Ham reduction factor of an orbital triplet (T ⊗ e)

STATEMENT

An orbital triplet in cubic symmetry is coupled linearly to one degenerate pair of e vibrations of angular frequency ω. Let E_JT be the Jahn–Teller energy and S = E_JT/(ħω). Within the vibronic ground triplet, a purely electronic operator O of symmetry type Γ acts as K(Γ) O, with

K(A₁) = K(E) = 1
K(T₁) = K(T₂) = exp(−3S/2) = exp[−3E_JT/(2ħω)].

To first order, the orbital angular momentum L, the spin–orbit coupling λL·s (orbital part of type T₁) and a trigonal field (type T₂) are therefore multiplied by exp(−3S/2). A tetragonal field (type E) keeps its full static value.

MODEL AND CONVENTIONS

The orbitals are |ξ⟩, |η⟩, |ζ⟩, which for a d shell are the yz, zx and xy functions. The letters i, j, k run over these three. The vibrational coordinates form the vector Q = (Qθ, Qε), with momenta P = (Pθ, Pε) and effective mass μ. The Hamiltonian is

H = P²/(2μ) + ½μω²Q² + V Σ_i |i⟩⟨i| u_i·Q,

u_ξ = (½, −√3/2), u_η = (½, √3/2), u_ζ = (−1, 0).

These are unit vectors at 120° to each other, so for i ≠ j

u_i·u_j = −½ and |u_i − u_j|² = 1 + 1 + 1 = 3.

V is taken positive; replacing Q by −Q reverses its sign. E_JT is the depth of the potential minima below the energy at Q = 0.

Nine operators |i⟩⟨j| act on the triplet. The three diagonal ones span A₁ (the unit operator) and E. The symmetric combinations |i⟩⟨j| + |j⟩⟨i| with i ≠ j span T₂, and the antisymmetric ones span T₁. All reduction factors thus follow from the matrix elements of |i⟩⟨j| between vibronic ground states.

DERIVATION 1: WAVE FUNCTIONS IN COORDINATE SPACE

H contains no term that changes the orbital, so its eigenstates can be chosen as products |i⟩χ(Q). For orbital i the potential is, after completing the square,

½μω²Q² + V u_i·Q = ½μω²|Q − Q_i|² − V²/(2μω²), with Q_i = −V u_i/(μω²).

Hence E_JT = V²/(2μω²). Each orbital carries a two-dimensional oscillator of unchanged frequency, displaced to Q_i, with lowest energy ħω − E_JT. The next level lies higher by ħω. The ground level is therefore threefold, with states Ψ_i = |i⟩χ_i and

χ_i = [μω/(πħ)]^(1/2) exp[−μω|Q − Q_i|²/(2ħ)].

The χ_i are positive and are permuted by the cubic operations, so the Ψ_i transform as the |i⟩ do. This fixes the phases in the definition of K.

An electronic operator does not act on Q. Its matrix elements are

⟨Ψ_i|O|Ψ_j⟩ = ⟨i|O|j⟩ ⟨χ_i|χ_j⟩.

For i = j the overlap is 1, which gives K(A₁) = K(E) = 1. For i ≠ j use

|Q − Q_i|² + |Q − Q_j|² = 2|Q − ½(Q_i + Q_j)|² + ½|Q_i − Q_j|².

The first term on the right integrates to the normalisation integral, and the second leaves

⟨χ_i|χ_j⟩ = exp[−μω|Q_i − Q_j|²/(4ħ)].

The squared distance between two minima is

|Q_i − Q_j|² = 3V²/(μ²ω⁴) = 6E_JT/(μω²).

Inserting it gives

⟨χ_i|χ_j⟩ = exp[−6E_JT/(4ħω)] = exp(−3S/2).

This value is the same for all three pairs, so every off-diagonal operator, T₁ or T₂, carries the same factor. ∎

DERIVATION 2: CANONICAL TRANSFORMATION AND COMMUTATORS

Introduce ladder operators a = (aθ, aε) by Q = [ħ/(2μω)]^(1/2)(a + a†), with [a_m, a_n†] = δ_mn. Define S by ħωS = V²/(2μω²). Then V[ħ/(2μω)]^(1/2) = ħω√S, and

H = ħω[a†·a + 1 + √S Σ_i |i⟩⟨i| u_i·(a + a†)].

Define the unitary operator

U = Σ_i |i⟩⟨i| exp[−√S u_i·(a† − a)].

The commutator of a with the exponent is the number vector −√S u_i, so U†aU = a − √S Σ_i |i⟩⟨i| u_i. Substituting in H, the terms linear in a and a† cancel, and the constants add to S − 2S = −S:

U†HU = ħω(a†·a + 1 − S).

The energy is lowered by ħωS for each orbital, which is the Jahn–Teller energy. With |0⟩ defined by a|0⟩ = 0, the ground states of the transformed Hamiltonian are |i⟩|0⟩.

The electronic operators transform as well. The diagonal ones commute with U and stay as they are, so K(A₁) = K(E) = 1. For i ≠ j the two exponents commute, because the displacements are real, and

U†|i⟩⟨j|U = |i⟩⟨j| exp(√S B), B = d·(a† − a), d = u_i − u_j.

The factor sought is f(√S), where f(t) = ⟨0|exp(tB)|0⟩. Differentiate, and use ⟨0|a† = 0:

f′(t) = ⟨0|B exp(tB)|0⟩ = −⟨0|d·a exp(tB)|0⟩.

Since [d·a, B] = d·d = 3 is a number,

d·a exp(tB) = exp(tB)(d·a + 3t).

With a|0⟩ = 0 this becomes f′(t) = −3t f(t). The solution with f(0) = 1 is f(t) = exp(−3t²/2), and t = √S gives

K(T₁) = K(T₂) = exp(−3S/2). ∎

WHAT EACH ROUTE ASSUMES

Both routes assume the Hamiltonian H above: one e pair, coupling linear in Q, harmonic forces equal for the three orbitals, and no coupling to other vibrations. Both take O to be independent of Q and P and project it on the ground triplet, which is first-order perturbation theory. Neither separates fast electrons from slow nuclei by approximation, since the product states are eigenstates of H.

Route 1 assumes the position representation and the Gaussian form of the oscillator ground state. Equal frequencies enter through the equal widths of the Gaussians, and the geometry of the minima enters through their distance.

Route 2 assumes the commutators of the ladder operators and a state annihilated by a. Equal frequencies enter because one set of ladder operators serves all three orbitals. The geometry enters through the number d·d. No wave function and no integral over Q is needed.

APPLICATION: LEVELS OF A 3d¹ ION IN A MODEL GATE OXIDE

Take an ion with the configuration 3d¹, that of Ti³⁺, at an octahedral site with a trigonal field. The host is a model oxide. Mixing with the upper e orbitals of the d shell is left out of the model. The electronic perturbation within the triplet is

W = −(v/3) M + λL·s, M = Σ_{i≠j} |i⟩⟨j|.

M has the eigenvalue 2 for (|ξ⟩ + |η⟩ + |ζ⟩)/√3 and −1 for the two orbitals orthogonal to it. A positive v thus places the single orbital below the pair by v. Within the t₂ orbitals L = −ℓ, where ℓ is an angular momentum of quantum number 1, and along the trigonal axis n the field term equals v(ℓ_n² − 2/3).

The projection m of ℓ + s on n is conserved. For |m| = 3/2 the energy is

w₁ = v/3 − λ/2.

For m = ½ the states (ℓ_n = 1, s_n = −½) and (ℓ_n = 0, s_n = ½) have diagonal energies v/3 + λ/2 and −2v/3 and the coupling −λ/√2. Their energies, repeated for m = −½, are

w₀ = −v/6 + λ/4 − R/2 and w₂ = −v/6 + λ/4 + R/2, with R = √(v² + vλ + 9λ²/4).

For positive v and λ the order is w₀ < w₁ < w₂. All of W is off-diagonal in the orbitals, so to first order the three doublets lie at Kw₀, Kw₁ and Kw₂, apart from a common energy, with K = exp(−3S/2). The ratio of the two excitation energies is that of the static lattice.

Assumed parameters are ħω = 60 meV, E_JT = 30 meV, v = 20 meV and λ = 15 meV. They give S = 0.500 and K = 0.472.

Excitation energies from the lowest doublet:
Static lattice, w₁ − w₀ and w₂ − w₀: 16.1 meV and 34.7 meV.
First order, multiplied by K: 7.61 meV and 16.4 meV.
First order, as wavenumbers ΔE/(hc): 61.4 cm⁻¹ and 132 cm⁻¹.

SECOND-ORDER CORRECTION TO THE LEVELS

Let W_ij = ⟨i|W|j⟩, which still acts on the spin. In second order W leads from Ψ_j to excited oscillator states of orbital k ≠ j and back to Ψ_i. The operator a + √S u_k annihilates χ_k, while χ_i is its eigenstate with eigenvalue α_i = √S(u_k − u_i). The expansion coefficient of χ_i in the oscillator states (p, q) centred at Q_k is therefore K α_iθ^p α_iε^q/√(p! q!). By the binomial theorem, the products of coefficients for χ_i and χ_j, summed over p + q = N, give

K²(α_i·α_j)^N/N!, with α_i·α_j = 3S for i = j and 3S/2 for i ≠ j (both different from k).

The energy denominators are −Nħω. With G(x) = Σ_{N≥1} x^N/(N·N!), the second-order operator has the elements

−(K²/ħω) G(3S) (W²)_ii and −(K²/ħω) G(3S/2) (W²)_ij for i ≠ j.

Each W_ik equals −v/3 ± iλs_l, where i before λ is the imaginary unit and s_l is one spin component. Hence W_ik W_ki = v²/9 + λ²/4, and (W²)_ii = 2v²/9 + λ²/2 for every orbital. The diagonal part is a common shift. What remains is a function of W, so the eigenstates of W are kept, and through second order

E_n − E₀ = (w_n − w₀)[K − K² G(3S/2)(w_n + w₀)/(ħω)].

For the assumed parameters G(3S/2) = 0.918, and the excitation energies become 8.59 meV and 16.3 meV, or 69.3 cm⁻¹ and 132 cm⁻¹. Relative to first order, the lower one rises by 13 percent and the upper one falls by 0.60 percent. The common factor K for both intervals is thus a first-order result. These levels belong to the model with its assumed parameters.

The plot below shows the two excitation energies from the lowest doublet against E_JT, with ħω = 60 meV, v = 20 meV and λ = 15 meV held fixed. Both fall from their static values towards zero as E_JT grows. The second-order term visibly raises the lower energy at intermediate coupling, while for the upper one the two curves nearly coincide.

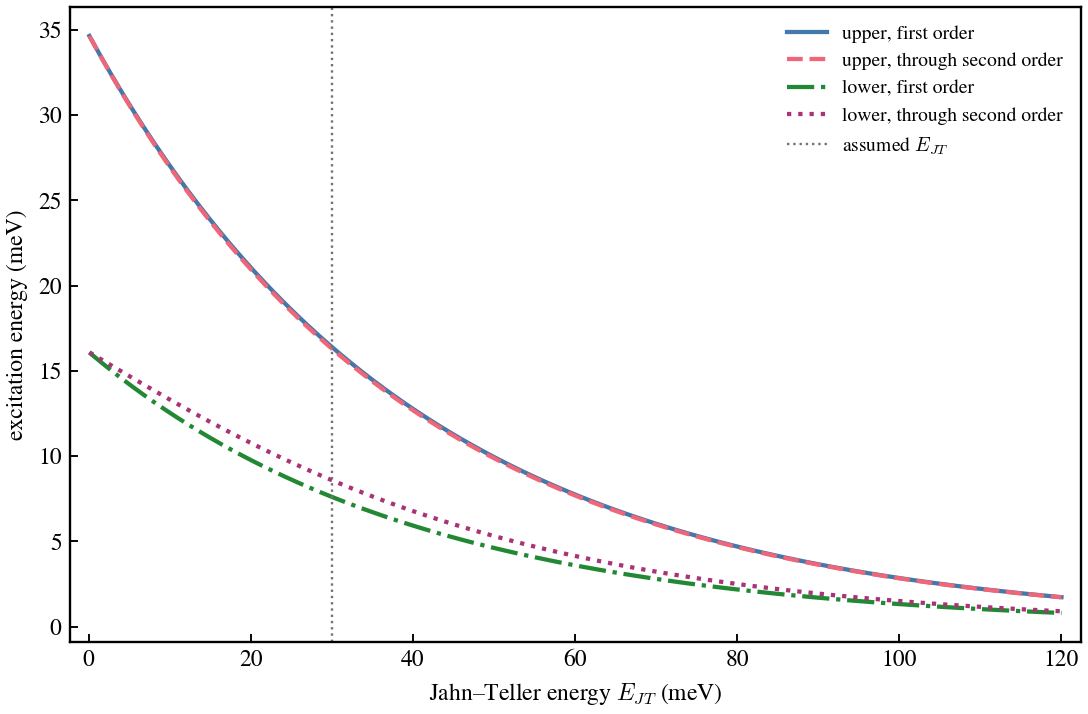

